\section*{Leading $1/Z$ interelectronic and screened QED terms in the $g$ factor of lithium-like ions}

\subsection*{Statement}

Consider a three-electron ion with nuclear charge number $Z$ in the state $1s^2 2s\,{}^2S_{1/2}$. In a weak uniform magnetic field $\mathbf{B}$ along $z$, the part of the energy that is linear in $B$ defines the $g$ factor,
\begin{equation}
\Delta E = g\,\mu_B B\,M_J ,\qquad M_J=\pm\tfrac12 ,
\label{eq:def}
\end{equation}
where $\mu_B>0$ is the Bohr magneton. Let $\alpha$ be the fine-structure constant and $g_e$ the $g$ factor of the free electron, taken positive. Under the premises listed below,
\begin{equation}
\begin{split}
g={}&2-\frac{(Z\alpha)^2}{6}+\frac{940}{3^7}\,\frac{(Z\alpha)^2}{Z}\\
&+(g_e-2)\left[1+\frac{(Z\alpha)^2}{24}-\frac{274}{3^7}\,\frac{(Z\alpha)^2}{Z}\right]
+O\!\left(\frac{(Z\alpha)^2}{Z^2}\right).
\end{split}
\label{eq:main}
\end{equation}
The term with the coefficient $940/3^7$ is the leading interelectronic term. The term with the coefficient $-274/3^7$ is the leading screened QED term, that is, the change of the radiative binding correction caused by the interaction between the electrons. With Schwinger's one-loop value $g_e-2=\alpha/\pi$ it is of order $\alpha(Z\alpha)^2/Z$.

The proof expresses $g$ through four spin-weighted expectation values. Two identities eliminate two of them, and the other two follow from three radial integrals over hydrogenic orbitals.

\subsection*{Premises and conventions}

\paragraph{Units and notation.} Atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that the speed of light is $1/\alpha$ and $\mu_B=1/2$. The electron has charge $-1$. Electron $a=1,2,3$ has position $\mathbf{r}_a$, momentum $\mathbf{p}_a$ and spin $\mathbf{s}_a$, and
\begin{equation}
\mathbf{r}_{ab}=\mathbf{r}_a-\mathbf{r}_b,\qquad
\boldsymbol{\pi}_a=\mathbf{p}_a+\tfrac12\,\mathbf{B}\times\mathbf{r}_a,\qquad
\sigma_a=2s_{az},\qquad
\kappa=g_e-2 .
\end{equation}
The total orbital and spin angular momenta are $\mathbf{L}$ and $\mathbf{S}$. A sum over $a\ne b$ runs over ordered pairs.

\paragraph{Nucleus.} The nucleus is a spinless point charge of infinite mass at the origin. The Coulomb energy $V$ of the electrons and the electric field $\mathbf{F}_a$ at electron $a$ are
\begin{equation}
V=-\sum_a\frac{Z}{r_a}+\sum_{a<b}\frac{1}{r_{ab}},\qquad
\mathbf{F}_a=\nabla_aV=\frac{Z\mathbf{r}_a}{r_a^3}-\sum_{b(\ne a)}\frac{\mathbf{r}_{ab}}{r_{ab}^3}.
\label{eq:V}
\end{equation}

\paragraph{Hamiltonian.} The electrons are described by Hegstrom's Hamiltonian, the Breit--Pauli Hamiltonian for particles with an anomalous magnetic moment in a uniform field. It consists of one-electron and two-electron terms:
\begin{equation}
H=\sum_a\frac{\boldsymbol{\pi}_a^2}{2}+V+g_e\mu_B\,\mathbf{S}\cdot\mathbf{B}
+\alpha^2\left(H_1+H_2+H_3+H'\right),
\label{eq:H}
\end{equation}
with
\begin{align}
H_1&=-\mu_B\sum_a\left[\boldsymbol{\pi}_a^2\;\mathbf{s}_a\cdot\mathbf{B}
+\frac{\kappa}{4}\left\{\boldsymbol{\pi}_a\cdot\mathbf{B},\;\boldsymbol{\pi}_a\cdot\mathbf{s}_a\right\}\right],
\label{eq:H1}\\
H_2&=\frac{1+\kappa}{2}\sum_a\mathbf{s}_a\cdot\left(\mathbf{F}_a\times\boldsymbol{\pi}_a\right),
\label{eq:H2}\\
H_3&=\frac{2+\kappa}{2}\sum_{a\ne b}\frac{\mathbf{s}_a\cdot\left(\mathbf{r}_{ab}\times\boldsymbol{\pi}_b\right)}{r_{ab}^3}.
\label{eq:H3}
\end{align}
The braces denote the anticommutator. Here $H_1$ is the relativistic correction to the coupling of the spin to the field, $H_2$ is the spin--orbit coupling in the electric field of the nucleus and the other electrons, and $H_3$ is the spin--other-orbit coupling. The operator $H'$ collects the spin-independent terms (mass--velocity, Darwin and orbit--orbit) and the spin--spin terms. The two properties of $H'$ needed below are that its spin--spin terms do not contain $\mathbf{B}$, and that its other terms are invariant under a joint rotation of the positions, the momenta and $\mathbf{B}$.

\paragraph{Orders retained.} Radiative effects enter through $\kappa$, which is treated as an independent parameter. The energy is taken to first order in $B$ and to first order in the explicit factor $\alpha^2$ of \eqref{eq:H}. This presupposes $Z\alpha\ll1$ and a Zeeman shift small compared with the distance to other levels. Terms of order $(Z\alpha)^4$, with or without a radiative factor, lie outside this premise. The electron repulsion is treated as a perturbation, and $Z$ is supposed large enough for the resulting series in $1/Z$ to apply.

\subsection*{Proof}

\subsubsection*{1. The nonrelativistic state}

At $B=0$ and without the $\alpha^2$ terms, the Hamiltonian is $H_0=\sum_a p_a^2/2+V$. In the scaled coordinates $\mathbf{x}_a=Z\mathbf{r}_a$ it reads
\begin{equation}
H_0=Z^2\left[\sum_a h_a+\frac1Z\sum_{a<b}\frac{1}{x_{ab}}\right],\qquad
h=-\frac12\nabla_x^2-\frac1x .
\label{eq:scaled}
\end{equation}
The bound levels of $h$ are $\varepsilon_n=-1/(2n^2)$. Its $1s$ and $2s$ orbitals are $\varphi_n=P_n(x)/(\sqrt{4\pi}\,x)$, with
\begin{equation}
P_1(x)=2x\,e^{-x},\qquad P_2(x)=\frac{x(2-x)}{\sqrt8}\,e^{-x/2},\qquad \int_0^\infty P_n^2\,dx=1 .
\label{eq:orb}
\end{equation}
For $M_J=1/2$ the state of zeroth order is the normalised Slater determinant
\begin{equation}
\Psi_0=\left|\,1s{\uparrow}\;\,1s{\downarrow}\;\,2s{\uparrow}\,\right| ,
\label{eq:det}
\end{equation}
for which $\sum_a h_a$ has the eigenvalue $-9/8$.

A configuration with at most one $1s$ electron has an eigenvalue of at least $-3/4$. The value $-9/8$ therefore requires two $1s$ electrons and one electron with $n=2$. Since $1s^22p$ has odd parity, $\Psi_0$ is nondegenerate among the states of even parity with $S_z=1/2$. The repulsion conserves parity and $S_z$, so nondegenerate perturbation theory applies and gives the normalised eigenstate of $H_0$ as
\begin{equation}
\Psi=\Psi_0+\frac1Z\,\Psi_1+O(Z^{-2}),\qquad \langle\Psi_0|\Psi_1\rangle=0 .
\label{eq:Psi}
\end{equation}
The repulsion also commutes with $\mathbf{L}$ and $\mathbf{S}$. Hence $\Psi$ has the quantum numbers $L=0$ and $S=1/2$ of $\Psi_0$.

\subsubsection*{2. The energy linear in the field}

Without the $\alpha^2$ terms, the part of \eqref{eq:H} linear in $B$ is
\begin{equation}
H_B=\mu_BB\,(L_z+g_eS_z),\qquad H_B\Psi=\tfrac12\,g_e\mu_BB\,\Psi .
\label{eq:HB}
\end{equation}
At order $\alpha^2B$ there are two possible contributions to the energy. One is the second-order cross term between $H_B$ and the field-free part of the $\alpha^2$ terms. It contains the matrix elements of $H_B$ between $\Psi$ and states orthogonal to $\Psi$, and these vanish by \eqref{eq:HB}. The other is the expectation value in $\Psi$ of the part of the $\alpha^2$ terms that is linear in $B$.

Because $L=0$, the state $\Psi$ is unchanged when all positions are rotated together while the spins are held fixed. In an expectation value, an operator may therefore be replaced by its average over these rotations. For vectors $\mathbf{u}$ and $\mathbf{v}$ built from positions and momenta, the averages are
\begin{equation}
u_i\to0,\qquad u_iv_j\to\tfrac13\,\delta_{ij}\;\mathbf{u}\cdot\mathbf{v}.
\label{eq:avg}
\end{equation}
The second rule holds because an invariant tensor of rank two is a multiple of $\delta_{ij}$, and the averaging preserves the trace. The part of $H'$ linear in the field is the scalar product of $\mathbf{B}$ with an orbital vector, so it drops out by the first rule.

The operator $H_1$ already carries a factor $\mathbf{B}$, so $\boldsymbol{\pi}_a$ may be replaced there by $\mathbf{p}_a$. By \eqref{eq:avg} the anticommutator becomes $\frac23p_a^2\,\mathbf{s}_a\cdot\mathbf{B}$, and
\begin{equation}
H_1\to-\mu_B\left(1+\frac{\kappa}{6}\right)\sum_a p_a^2\;\mathbf{s}_a\cdot\mathbf{B}.
\label{eq:H1avg}
\end{equation}
In $H_2$ and $H_3$ the field enters through the vector potential in $\boldsymbol{\pi}$. The expansion of the double vector product, followed by \eqref{eq:avg} and $\mu_B=1/2$, gives
\begin{equation}
\mathbf{u}\times\tfrac12(\mathbf{B}\times\mathbf{v})
=\tfrac12\left[(\mathbf{u}\cdot\mathbf{v})\,\mathbf{B}-(\mathbf{u}\cdot\mathbf{B})\,\mathbf{v}\right]
\to\tfrac23\,\mu_B\,(\mathbf{u}\cdot\mathbf{v})\,\mathbf{B}.
\end{equation}
Take $\mathbf{u}=\mathbf{F}_a$, $\mathbf{v}=\mathbf{r}_a$ in \eqref{eq:H2}, and $\mathbf{u}=\mathbf{r}_{ab}/r_{ab}^3$, $\mathbf{v}=\mathbf{r}_b$ in \eqref{eq:H3}. The parts linear in $B$ become
\begin{align}
H_2&\to\mu_B\,\frac{1+\kappa}{3}\sum_a(\mathbf{r}_a\cdot\mathbf{F}_a)\;\mathbf{s}_a\cdot\mathbf{B},
\label{eq:H2avg}\\
H_3&\to\mu_B\,\frac{2+\kappa}{3}\sum_{a\ne b}\frac{\mathbf{r}_b\cdot\mathbf{r}_{ab}}{r_{ab}^3}\;\mathbf{s}_a\cdot\mathbf{B}.
\label{eq:H3avg}
\end{align}

Both expressions can be written with one two-electron function,
\begin{equation}
d_{ab}=\frac{\mathbf{r}_a\cdot\mathbf{r}_{ab}}{r_{ab}^3}=-\mathbf{r}_a\cdot\nabla_a\frac{1}{r_{ab}},\qquad
d_{ab}+d_{ba}=\frac{1}{r_{ab}} .
\label{eq:d}
\end{equation}
Indeed, \eqref{eq:V} and $\mathbf{r}_b=\mathbf{r}_a-\mathbf{r}_{ab}$ give
\begin{equation}
\mathbf{r}_a\cdot\mathbf{F}_a=\frac{Z}{r_a}-\sum_{b(\ne a)}d_{ab},\qquad
\frac{\mathbf{r}_b\cdot\mathbf{r}_{ab}}{r_{ab}^3}=d_{ab}-\frac{1}{r_{ab}} .
\label{eq:rF}
\end{equation}
Define four spin-weighted expectation values in the state $\Psi$:
\begin{equation}
\begin{aligned}
T&=\Big\langle\sum_a\sigma_a\,p_a^2\Big\rangle, &\qquad
U&=\Big\langle\sum_a\sigma_a\,\frac{Z}{r_a}\Big\rangle,\\
D&=\Big\langle\sum_{a\ne b}\sigma_a\,d_{ab}\Big\rangle, &\qquad
W&=\Big\langle\sum_{a\ne b}\frac{\sigma_a}{r_{ab}}\Big\rangle .
\end{aligned}
\label{eq:TUDW}
\end{equation}
Now $\mathbf{s}_a\cdot\mathbf{B}=\sigma_aB/2$, and \eqref{eq:def} reads $\Delta E=g\mu_BB/2$ for $M_J=1/2$. Adding $\alpha^2$ times the expectation values of \eqref{eq:H1avg}, \eqref{eq:H2avg} and \eqref{eq:H3avg} to the eigenvalue in \eqref{eq:HB}, and dividing by $\mu_BB/2$, gives
\begin{equation}
g=g_e+\alpha^2\left[-\left(1+\frac{\kappa}{6}\right)T+\frac{1+\kappa}{3}\,(U-D)+\frac{2+\kappa}{3}\,(D-W)\right].
\label{eq:g4}
\end{equation}
By scaling, $T$ and $U$ are $Z^2$ times a series in $1/Z$, while $D$ and $W$ are $Z$ times such a series. To obtain the bracket through order $Z$, one needs $D$ and $W$ in the state $\Psi_0$, and $T$ and $U$ including their first-order corrections. The next two steps fix these corrections without constructing $\Psi_1$.

\subsubsection*{3. A spin-weighted virial theorem}

Consider the Hermitian operator
\begin{equation}
G=\frac12\sum_a\sigma_a\left(\mathbf{r}_a\cdot\mathbf{p}_a+\mathbf{p}_a\cdot\mathbf{r}_a\right).
\end{equation}
It is symmetric under the exchange of electrons, so it maps antisymmetric states to antisymmetric states. The Hamiltonian $H_0$ contains no spin and commutes with each $\sigma_a$. The canonical commutation relations give
\begin{equation}
i\left[\tfrac12p_a^2,\;\mathbf{r}_a\cdot\mathbf{p}_a\right]=p_a^2,\qquad
i\left[V,\;\mathbf{r}_a\cdot\mathbf{p}_a\right]=-\mathbf{r}_a\cdot\nabla_aV ,
\end{equation}
and therefore
\begin{equation}
i\,[H_0,G]=\sum_a\sigma_a\left(p_a^2-\mathbf{r}_a\cdot\mathbf{F}_a\right).
\end{equation}
The expectation value of this commutator vanishes in a bound eigenstate of $H_0$. With \eqref{eq:rF} and \eqref{eq:TUDW} it follows that
\begin{equation}
T=U-D .
\label{eq:virial}
\end{equation}
No expansion in $1/Z$ was used in this step. Inserting \eqref{eq:virial} into \eqref{eq:g4} removes $U$:
\begin{equation}
g=g_e+\alpha^2\left[\left(-\frac23+\frac{\kappa}{6}\right)T+\frac{2+\kappa}{3}\,(D-W)\right].
\label{eq:g3}
\end{equation}

\subsubsection*{4. The spin-weighted one-electron energy}

A second relation comes from the operator $N=\sum_a\sigma_ah_a$. By the scaling in \eqref{eq:scaled}, $Z^2\langle N\rangle=T/2-U$. Each spin orbital in \eqref{eq:det} is an eigenfunction of $\sigma h$, so the determinant is an eigenfunction of $N$:
\begin{equation}
N\Psi_0=(\varepsilon_1-\varepsilon_1+\varepsilon_2)\,\Psi_0=-\tfrac18\,\Psi_0 .
\end{equation}
With \eqref{eq:Psi},
\begin{equation}
\langle N\rangle=-\frac18+\frac2Z\,\mathrm{Re}\,\langle\Psi_1|N|\Psi_0\rangle+O(Z^{-2}).
\end{equation}
The matrix element equals $-\frac18\langle\Psi_1|\Psi_0\rangle$, which is zero. The term of order $1/Z$ is thus absent, and
\begin{equation}
\frac T2-U=-\frac{Z^2}{8}+O(Z^0).
\label{eq:N}
\end{equation}
The linear equations \eqref{eq:virial} and \eqref{eq:N} have the solution
\begin{equation}
T=\frac{Z^2}{4}-2D+O(Z^0),\qquad U=\frac{Z^2}{4}-D+O(Z^0).
\label{eq:TU}
\end{equation}
When this $T$ is inserted into \eqref{eq:g3}, the coefficient of $D$ becomes $(4-\kappa)/3+(2+\kappa)/3=2$. Hence
\begin{equation}
g=g_e+\alpha^2\left[-\frac{Z^2}{6}+2D-\frac23\,W+\kappa\left(\frac{Z^2}{24}-\frac W3\right)+O(Z^0)\right].
\label{eq:g2}
\end{equation}
The quantity $D$ has cancelled from the part proportional to $\kappa$, so the screened QED term is determined by the spin-weighted repulsion $W$.

\subsubsection*{5. The sum over spin orbitals}

Let $w(\mathbf{x}_1,\mathbf{x}_2)$ be a spin-independent function, not necessarily symmetric in its arguments. Define its direct and exchange integrals by
\begin{align}
w_{nm}&=\iint\varphi_n^2(x_1)\;w\;\varphi_m^2(x_2)\,d^3x_1\,d^3x_2,\\
w_{\mathrm{x}}&=\iint\varphi_1(x_1)\varphi_2(x_1)\;w\;\varphi_1(x_2)\varphi_2(x_2)\,d^3x_1\,d^3x_2 .
\end{align}
By the Slater--Condon rules, the expectation value of $\sum_{a\ne b}\sigma_aw(\mathbf{x}_a,\mathbf{x}_b)$ in a determinant is a sum over ordered pairs of occupied spin orbitals. Each pair contributes its direct integral, less its exchange integral if the two spins are parallel. This contribution is multiplied by the value of $\sigma$ for the first member of the pair. The six ordered pairs of \eqref{eq:det} contribute as follows.
\begin{center}
\begin{tabular}{ccc}
first member & second member & contribution\\
\hline
$1s{\uparrow}$ & $1s{\downarrow}$ & $w_{11}$\\
$1s{\downarrow}$ & $1s{\uparrow}$ & $-w_{11}$\\
$1s{\uparrow}$ & $2s{\uparrow}$ & $w_{12}-w_{\mathrm{x}}$\\
$1s{\downarrow}$ & $2s{\uparrow}$ & $-w_{12}$\\
$2s{\uparrow}$ & $1s{\uparrow}$ & $w_{21}-w_{\mathrm{x}}$\\
$2s{\uparrow}$ & $1s{\downarrow}$ & $w_{21}$
\end{tabular}
\end{center}
Their sum is
\begin{equation}
\Big\langle\Psi_0\Big|\sum_{a\ne b}\sigma_a\,w(\mathbf{x}_a,\mathbf{x}_b)\Big|\Psi_0\Big\rangle=2\,(w_{21}-w_{\mathrm{x}}).
\label{eq:pairs}
\end{equation}

Write $I_{nm}$ and $I_{\mathrm{x}}$ for the integrals of $w=\mathbf{x}_1\cdot\mathbf{x}_{12}/x_{12}^3$, which is $d_{12}/Z$. Write $J$ and $K$ for the direct and exchange $1s$--$2s$ integrals of $w=1/x_{12}$. The second relation in \eqref{eq:d}, with an interchange of the integration variables, gives
\begin{equation}
J=I_{21}+I_{12},\qquad K=2I_{\mathrm{x}} .
\label{eq:JK}
\end{equation}
Equation \eqref{eq:pairs} then yields
\begin{equation}
D=2Z\,(I_{21}-I_{\mathrm{x}})+O(Z^0),\qquad W=2Z\,(J-K)+O(Z^0).
\label{eq:DW}
\end{equation}

\subsubsection*{6. The radial integrals}

The orbitals are spherically symmetric, so $w$ may be averaged over the directions of $\mathbf{x}_1$ and $\mathbf{x}_2$. By the multipole expansion, the average of $1/x_{12}$ is $1/\max(x_1,x_2)$. According to \eqref{eq:d}, the average of $\mathbf{x}_1\cdot\mathbf{x}_{12}/x_{12}^3$ is then
\begin{equation}
-x_1\frac{\partial}{\partial x_1}\,\frac{1}{\max(x_1,x_2)}=
\begin{cases}
1/x_1, & x_1>x_2,\\
0, & x_1<x_2 .
\end{cases}
\label{eq:kernel}
\end{equation}
The inner integrals that arise with the orbitals \eqref{eq:orb} are
\begin{align}
\int_0^xP_1^2\,dy&=1-(1+2x+2x^2)\,e^{-2x},
\label{eq:in1}\\
\int_x^\infty\frac{P_1^2}{y}\,dy&=(1+2x)\,e^{-2x},
\label{eq:in2}\\
\int_0^xP_1P_2\,dy&=\frac{\sqrt2}{3}\,x^3e^{-3x/2}.
\label{eq:in3}
\end{align}
Each is verified by differentiation and by its value at the fixed limit. The outer integrals follow from $\int_0^\infty x^ke^{-sx}dx=k!/s^{k+1}$.

In $I_{21}$ the $2s$ electron is the outer one. With \eqref{eq:in1} and $\int_0^\infty P_2^2\,dx/x=1/4$,
\begin{equation}
\begin{split}
I_{21}&=\int_0^\infty\frac{P_2^2}{x}\left[1-(1+2x+2x^2)\,e^{-2x}\right]dx\\
&=\frac14-\frac18\int_0^\infty\left(4x+4x^2+x^3-6x^4+2x^5\right)e^{-3x}\,dx\\
&=\frac14-\frac18\cdot\frac{402}{729}=\frac{44}{243}.
\end{split}
\end{equation}
In $I_{12}$ the $1s$ electron is the outer one. Integrating over its coordinate first, with \eqref{eq:in2}, gives
\begin{equation}
\begin{split}
I_{12}&=\int_0^\infty P_2^2\,(1+2x)\,e^{-2x}\,dx\\
&=\frac18\int_0^\infty\left(4x^2+4x^3-7x^4+2x^5\right)e^{-3x}\,dx
=\frac18\cdot\frac{168}{729}=\frac{7}{243}.
\end{split}
\end{equation}
For the exchange integral, $P_1P_2=x^2(2-x)\,e^{-3x/2}/\sqrt2$ and \eqref{eq:in3} give
\begin{equation}
I_{\mathrm{x}}=\frac13\int_0^\infty\left(2x^4-x^5\right)e^{-3x}\,dx
=\frac13\cdot\frac{24}{729}=\frac{8}{729}.
\end{equation}
From \eqref{eq:JK}, $J=17/81$ and $K=16/729$, so that $J-K=137/729$. Equation \eqref{eq:DW} becomes
\begin{equation}
D=\frac{248}{729}\,Z+O(Z^0),\qquad W=\frac{274}{729}\,Z+O(Z^0).
\label{eq:DWval}
\end{equation}

\subsubsection*{7. Assembly}

The two combinations that occur in \eqref{eq:g2} are, at order $Z$,
\begin{equation}
2D-\frac23\,W=\frac{6\cdot248-2\cdot274}{3^7}\,Z=\frac{940}{3^7}\,Z,\qquad
-\frac W3=-\frac{274}{3^7}\,Z .
\end{equation}
Inserting them into \eqref{eq:g2}, with $g_e=2+\kappa$ and $Z\alpha^2=(Z\alpha)^2/Z$, gives \eqref{eq:main}. This completes the proof.

\subsection*{Independent derivation of $T$ and $U$}

The first-order terms in \eqref{eq:TU} also follow from the Hellmann--Feynman theorem, without steps 3 and 4. Give the two spin-up orbitals of \eqref{eq:det} the hydrogenic form for a charge $\xi$, and the spin-down orbital that for a charge $\eta$. The mean repulsion in this determinant is a sum over its three pairs,
\begin{equation}
C(\xi,\eta)=C_{11}(\xi,\eta)+C_{21}(\xi,\eta)+(J-K)\,\xi .
\end{equation}
The first term belongs to the two $1s$ electrons and is symmetric in $\xi$ and $\eta$. The second belongs to the pair $2s{\uparrow}$, $1s{\downarrow}$. By \eqref{eq:in1} and \eqref{eq:in2}, the $1s{\downarrow}$ electron produces the repulsive potential $1/r-(1/r+\eta)e^{-2\eta r}$. Integration over the radial $2s$ density $\xi^3r^2(2-\xi r)^2e^{-\xi r}/8$ gives, with $s=\xi+2\eta$,
\begin{equation}
C_{21}=\frac{\xi}{4}-\frac{\xi^3}{8}\left[\frac{4}{s^2}+\frac{8(\eta-\xi)}{s^3}+\frac{6(\xi^2-4\xi\eta)}{s^4}+\frac{24\,\xi^2\eta}{s^5}\right].
\end{equation}
At $\xi=\eta$ the operator $\partial_\xi-\partial_\eta$ annihilates the symmetric term $C_{11}$, and the other two terms give
\begin{equation}
(\partial_\xi-\partial_\eta)\,C\,\big|_{\xi=\eta}=\frac{37}{243}+\frac{137}{729}=\frac{248}{729}.
\label{eq:dC}
\end{equation}

Adding $-\lambda\sum_a\sigma_aZ/r_a$ to $H_0$ changes the nuclear charge to $Z(1\pm\lambda)$ for spin up and spin down. Adding instead $\lambda\sum_a\sigma_ap_a^2/2$ changes the electron mass to $1/(1\pm\lambda)$. Both additions conserve parity and $S_z$, so the state stays nondegenerate for small $\lambda$. To first order in the repulsion, the respective energies are
\begin{align}
E_U(\lambda)&=-\frac58Z^2(1+\lambda)^2-\frac12Z^2(1-\lambda)^2+C\big(Z(1+\lambda),\,Z(1-\lambda)\big),\\
E_T(\lambda)&=-\frac{5Z^2}{8(1+\lambda)}-\frac{Z^2}{2(1-\lambda)}+C\!\left(\frac{Z}{1+\lambda},\,\frac{Z}{1-\lambda}\right).
\end{align}
The Hellmann--Feynman theorem and \eqref{eq:dC} give, through order $Z$,
\begin{equation}
U=-E_U'(0)=\frac{Z^2}{4}-\frac{248}{729}\,Z,\qquad
T=2E_T'(0)=\frac{Z^2}{4}-\frac{496}{729}\,Z ,
\end{equation}
in agreement with \eqref{eq:TU} and \eqref{eq:DWval}.

\subsection*{Numerical illustration: $^{12}\mathrm{C}^{3+}$}

The ion is modelled according to the premises, with a spinless, infinitely heavy point nucleus of charge number $Z=6$. The constants are $1/\alpha=137.035999$ and $g_e=2.002319304$, so that $Z\alpha=0.04378$. The leading terms of \eqref{eq:DWval} are $D=2.041$ and $W=2.255$ in atomic units. The terms of \eqref{eq:main} take the following values.
\begin{center}
\begin{tabular}{llr}
term & expression & value\\
\hline
free electron & $g_e$ & $2.002319304$\\
one-electron binding & $-(Z\alpha)^2/6$ & $-0.000319508$\\
interelectronic & $\frac{940}{3^7}(Z\alpha)^2/Z$ & $0.000137329$\\
one-electron QED binding & $\kappa\,(Z\alpha)^2/24$ & $0.000000185$\\
screened QED & $-\frac{274}{3^7}\,\kappa\,(Z\alpha)^2/Z$ & $-0.000000093$
\end{tabular}
\end{center}
Their sum, the value of the expansion truncated before the orders $(Z\alpha)^2/Z^2$ and $(Z\alpha)^4$, is
\begin{equation}
g=2.002137.
\end{equation}
Each $1/Z$ term has the sign opposite to that of the one-electron term it corrects. The interelectronic term cancels the fraction $6\cdot940/(3^7Z)=0.430$ of the one-electron binding term. The screened QED term cancels the larger fraction $24\cdot274/(3^7Z)=0.501$ of the one-electron QED binding term.

The magnitude of each of the four binding terms of \eqref{eq:main} is plotted against $Z$ on logarithmic axes, with $\alpha$ and $\kappa=0.00232$ held fixed and with the carbon ion marked at $Z=6$. The one-electron terms grow as $Z^2$ and the interelectronic and screened QED terms only as $Z$, so the fraction that is cancelled in each pair falls as $1/Z$. The two QED terms lie about three orders of magnitude below the other two over the whole range.

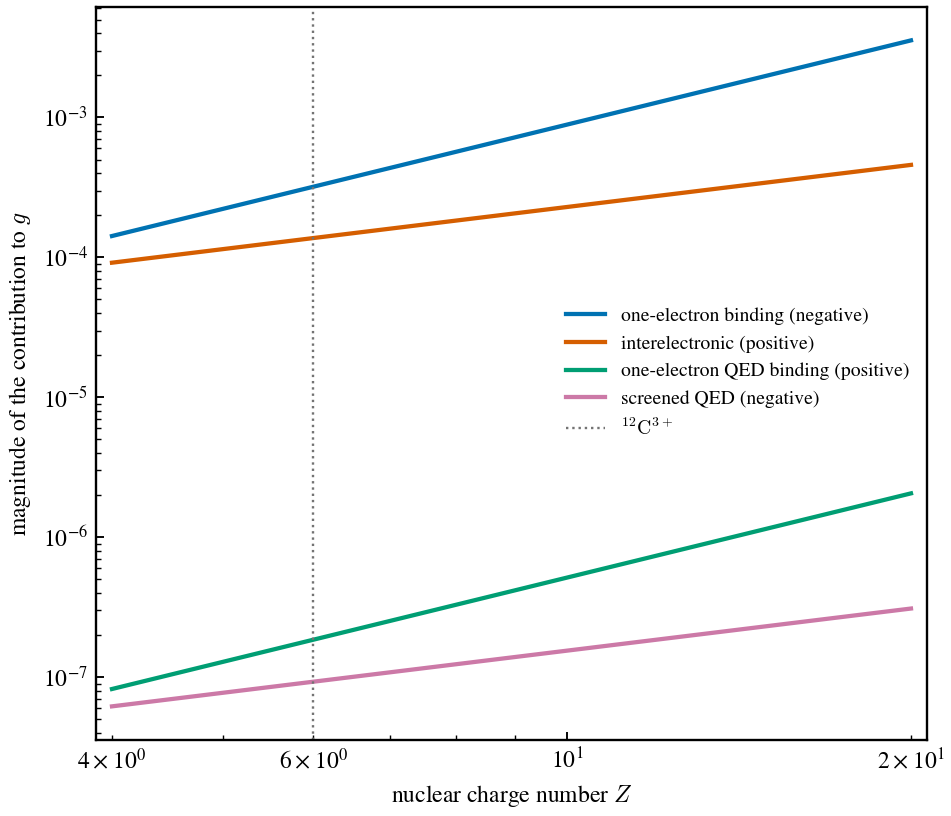

